Dear colleague,

For neutral vacancies and self-interstitials in silicon, the logarithm of the product of the two equilibrium concentrations changes with pressure at the rate −(V_rel,I + V_rel,V)/kT. The atomic volume Ω, which enters each concentration separately, cancels from the product. Here is the derivation, followed by the numbers for your anneal at 3 GPa and 850 °C.

1. PREMISES AND CONVENTIONS

(a) The crystal holds a fixed number N of silicon atoms at temperature T under a uniform hydrostatic pressure p. The pressure medium exchanges no atoms with it, and the lattice remains the diamond lattice.

(b) Lattice sites can be added or removed at the surface. The crystal is large enough for its surface contribution to the Gibbs energy to be treated as constant.

(c) The point defects are n_V vacancies and n_I self-interstitials. All are neutral, isolated and without mutual interaction. Being neutral, they exchange no electrons with the bands, so no electron chemical potential enters their Gibbs energies.

(d) Each defect keeps one structural form over the pressure range. A vacancy has θ_V equivalent internal states and an interstitial has θ_I. There are z interstitial positions per lattice site. These three numbers do not depend on pressure.

(e) When I write a concentration of one defect alone, I take the dilute limit, in which defects per site tend to zero.

Let M be the number of lattice sites, and write x_V = n_V/M and x_I = n_I/M. A star marks full equilibrium, surface included. Concentrations are referred to the uncompressed crystal at the same temperature:

C_V* = x_V*/Ω₀, C_I* = x_I*/Ω₀, with Ω₀ = Ω(p = 0, T).

Thus C* counts defects per unit of reference volume. Section 6 gives the rule for counting per unit of compressed volume. All pressure derivatives are taken at constant T, and k is Boltzmann's constant.

2. THE GIBBS ENERGY, WITH SITES AND ATOMS KEPT APART

Let g(p,T) be the Gibbs energy per site of the perfect crystal. Let γ_V be the change in Gibbs energy when one vacancy is made at a fixed number of sites, the removed atom no longer being counted. Let γ_I be the change when one atom is added as an interstitial, again at a fixed number of sites. Both include relaxation, vibrations and electronic free energy, but not the counting of positions and equivalent states. Then

G = M g + n_V γ_V + n_I γ_I − kT ln W. (1)

W is the number of arrangements. The vacancies choose n_V of M sites, and the interstitials choose n_I of zM positions, so

W = [M!/(n_V!(M − n_V)!)] · [(zM)!/(n_I!(zM − n_I)!)] · θ_V^n_V · θ_I^n_I. (2)

For large numbers I use Stirling's formula, ln n! = n ln n − n. The three derivatives of ln W, each with the other two counts fixed, are

∂ln W/∂n_V = ln[θ_V(1 − x_V)/x_V],
∂ln W/∂n_I = ln[θ_I(z − x_I)/x_I],
∂ln W/∂M = δ, where δ = −ln(1 − x_V) − z ln(1 − x_I/z). (3)

The counts are tied together by conservation of atoms. Every site holds an atom unless it is vacant, and every interstitial is an additional atom:

N = M − n_V + n_I, hence M = N + n_V − n_I. (4)

At fixed N, a new vacancy therefore adds one site to the crystal, because the displaced atom needs a place at the surface. A new interstitial removes one site, because its atom came from the surface. Inserting (4) into (1) gives

G = N g + n_V(γ_V + g) + n_I(γ_I − g) − kT ln W.

The coefficients of n_V and n_I are the formation Gibbs energies:

G_V = γ_V + g, G_I = γ_I − g. (5)

The opposite signs of g are the origin of the cancellation. They also make G_V and G_I independent of the energy zero chosen for an atom. Shifting that zero so that every atom carries an extra ε turns g into g + ε, γ_V into γ_V − ε and γ_I into γ_I + ε, and both sums in (5) remain as they were.

3. EQUILIBRIUM CONCENTRATIONS

At given T, p and N, equilibrium is the minimum of G. Setting the derivatives with respect to n_V and n_I to zero, with M following (4), gives

G_V = kT { ln[θ_V(1 − x_V*)/x_V*] + δ },
G_I = kT { ln[θ_I(z − x_I*)/x_I*] − δ }. (6)

The term δ enters with a plus sign for the vacancy and a minus sign for the interstitial, since one adds a site and the other removes one. In the dilute limit δ tends to zero, 1 − x_V* tends to 1 and z − x_I* tends to z. Hence

x_V* = θ_V exp(−G_V/kT),
x_I* = z θ_I exp(−G_I/kT). (7)

Multiplying the two and using (5), I find

x_I* x_V* = z θ_I θ_V exp[−(γ_I + γ_V)/kT]. (8)

The perfect-crystal Gibbs energy g has left the product before any derivative with respect to pressure has been taken.

4. FROM GIBBS ENERGIES TO VOLUMES

The volume of a body is the pressure derivative of its Gibbs energy at constant temperature and constant counts. For the perfect crystal this gives, per site,

∂g/∂p = Ω. (9)

Now differentiate (1) at fixed M, n_V and n_I. The number W contains no pressure, so

V = MΩ + n_V ∂γ_V/∂p + n_I ∂γ_I/∂p. (10)

The relaxation volume is the change in crystal volume per defect when the defect is made at a fixed number of lattice sites. Equation (10) identifies it:

V_rel,V = ∂γ_V/∂p, V_rel,I = ∂γ_I/∂p. (11)

A negative relaxation volume means that the crystal shrinks around the defect. The surface atom gained or lost is not part of this quantity. It enters with the formation volume, the change in crystal volume per defect at a fixed number of atoms. From (5), (9) and (11),

V_f,V = ∂G_V/∂p = Ω + V_rel,V,
V_f,I = ∂G_I/∂p = −Ω + V_rel,I. (12)

The same result follows by counting volume directly. Put M = N + n_V − n_I into (10), and the volume becomes

V = NΩ + n_V(Ω + V_rel,V) + n_I(−Ω + V_rel,I).

The signs of Ω in (12) thus record one site gained and one site lost.

5. THE SUM RULE

Take the logarithm of (7) and differentiate at constant T. The factors θ_V, θ_I and z are constants by premise (d), and Ω₀ is a constant by definition. Therefore

d ln C_V*/dp = −(Ω + V_rel,V)/kT,
d ln C_I*/dp = −(−Ω + V_rel,I)/kT. (13)

Adding the two lines gives the result:

d ln(C_I* C_V*)/dp = −(V_rel,I + V_rel,V)/kT. (14)

Nothing here requires Ω to be independent of pressure. At each pressure the same Ω(p,T) stands in both lines of (13) and drops out of their sum. The relaxation volumes in (14) are likewise those at the pressure and temperature considered.

The signs can be read off directly. Pressure lowers the vacancy concentration if V_rel,V > −Ω, and it raises the interstitial concentration if V_rel,I < Ω. The product rises if the two relaxation volumes have a negative sum, and falls if their sum is positive.

For your data, call the two measured slopes s_V = d ln C_V*/dp and s_I = d ln C_I*/dp. Equation (14) then reads

V_rel,I + V_rel,V = −kT(s_I + s_V),

which needs no value of Ω. The difference of the slopes does need one:

s_I − s_V = [(Ω + V_rel,V) + (Ω − V_rel,I)]/kT.

With Ω known, the two slopes together determine both relaxation volumes.

6. COUNTING PER COMPRESSED VOLUME

Suppose you count defects per unit volume of the crystal while it is under pressure. In the dilute limit the concentrations are then c_V* = x_V*/Ω(p) and c_I* = x_I*/Ω(p). With the isothermal bulk modulus B defined by 1/B = −d ln Ω/dp, each logarithm gains a slope 1/B, and

d ln(c_I* c_V*)/dp = −(V_rel,I + V_rel,V)/kT + 2/B. (15)

The additional term describes the closer packing of the lattice sites. It does not describe the creation of defects. If the defects are frozen in and the pressure is then released, a count per unit volume at the anneal temperature and zero pressure returns the convention of (14), because x_V and x_I are unchanged and the volume per site is again Ω₀.

7. WHY THE SURFACE DOES NOT MATTER FOR THE PRODUCT

The cancellation has a direct physical reading. Consider the creation of a vacancy and an interstitial together, deep inside the crystal, by moving one atom from its site to an interstitial position. The number of sites M does not change. At fixed M, both n_V and n_I rise by one, and the condition for a minimum of G is, from (1) and (3),

γ_V + γ_I = kT ln[ θ_V θ_I (1 − x_V)(z − x_I)/(x_V x_I) ]. (16)

In the dilute limit this gives the right-hand side of (8) for the product x_I x_V, without any use of the surface. Adding the two lines of (6) gives the same condition, since δ cancels there. Equation (14) is thus the pressure dependence of the mass-action constant for pair creation and recombination. Creating a pair moves no atom to or from the surface, and so its volume change is V_rel,I + V_rel,V, with no Ω in it.

This distinguishes two kinds of experiment. If the surface exchanges defects with the interior until full equilibrium is reached, the separate slopes are those of (13). If the surface is inactive and pairs alone form and recombine, the difference Δ = x_I − x_V is conserved. Write K for the right-hand side of (8). Then x_I(x_I − Δ) = K, with the positive solution

x_I = Δ/2 + √(Δ²/4 + K), x_V = x_I − Δ. (17)

For Δ = 0 both fractions equal √K, and each has half the logarithmic slope of the product, −(1/2)(V_rel,I + V_rel,V)/kT. The separate slopes thus depend on whether the surface is active, while the slope of the product is the same in both cases.

8. THE STEP TO SELF-DIFFUSION

The contribution of each defect to self-diffusion contains its concentration multiplied by its diffusivity. Let the diffusivities be D_V = D_V0 exp(−G_m,V/kT) and D_I = D_I0 exp(−G_m,I/kT), with prefactors taken as independent of pressure, and define the migration volumes V_m,V = ∂G_m,V/∂p and V_m,I = ∂G_m,I/∂p. Together with (14) this yields

d ln(D_I C_I* D_V C_V*)/dp = −(V_rel,I + V_rel,V + V_m,I + V_m,V)/kT. (18)

Here too Ω is absent. The product of the two transport terms obeys this rule. Their sum does not in general, because the slope of a sum weights each term by its share.

9. YOUR ANNEAL

For a finite pressure I integrate (13) from zero to p. I assume a constant bulk modulus and relaxation volumes that do not change with pressure. The definition of B then gives Ω(p) = Ω₀ exp(−p/B), and its integral divided by kT is

J = (Ω₀B/kT)[1 − exp(−p/B)]. (19)

The two changes are therefore

ln[C_V*(p)/C_V*(0)] = −J − pV_rel,V/kT,
ln[C_I*(p)/C_I*(0)] = +J − pV_rel,I/kT. (20)

The bulk modulus follows from the elastic constants. In a cubic crystal, an equal strain e along the three axes produces the normal stress (C11 + C12 + C12)e and the relative volume change 3e, so B = (C11 + C12 + C12)/3. The compiled values for silicon (Oses 2018, temperature not stated) are C11 = 165.64 GPa and C12 = 63.94 GPa. They give B = 97.8 GPa, which I assume to hold as the isothermal modulus at the anneal temperature and over the whole pressure range.

The other parameters are assumed, round values for a model of silicon: Ω₀ = 20 Å³, V_rel,V = −6 Å³ and V_rel,I = 2 Å³. The concentration ratios below are therefore results of the model.

At 850 °C the absolute temperature is 1123.15 K, and kT = 96.8 meV. At p = 3 GPa the atomic volume has fallen to 19.4 Å³, and J = 3.81. The logarithmic changes are:

Vacancies: −J − pV_rel,V/kT = −2.65
Interstitials: +J − pV_rel,I/kT = 3.42
Product: −p(V_rel,I + V_rel,V)/kT = 0.774

Relative to zero pressure at the same temperature, C_V* is multiplied by 0.0707 and C_I* by 30.7. Their product is multiplied by 2.17. The vacancy concentration falls, the interstitial concentration rises, and the product rises because the assumed relaxation volumes have a negative sum. Counted per unit of compressed volume, the product is multiplied by 2.31 instead, the additional factor being exp(2p/B).

How do the two concentrations and their product change on the way from zero pressure to 3 GPa? The plot shows the logarithms of their ratios to the zero-pressure values, in the convention of (14), at 850 °C and with Ω₀, B and the relaxation volumes fixed at the values above. The interstitial and vacancy curves move far apart in opposite directions, while the product follows a straight line that rises much less steeply than the interstitial curve.

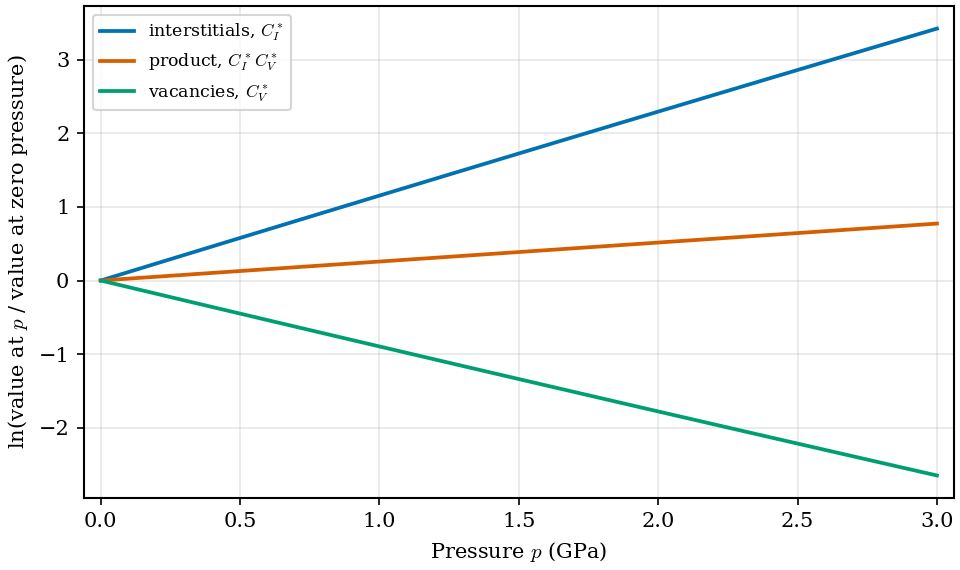

If you replace Ω₀ by another value, the first two logarithms shift by equal and opposite amounts, and the third stays at 0.774.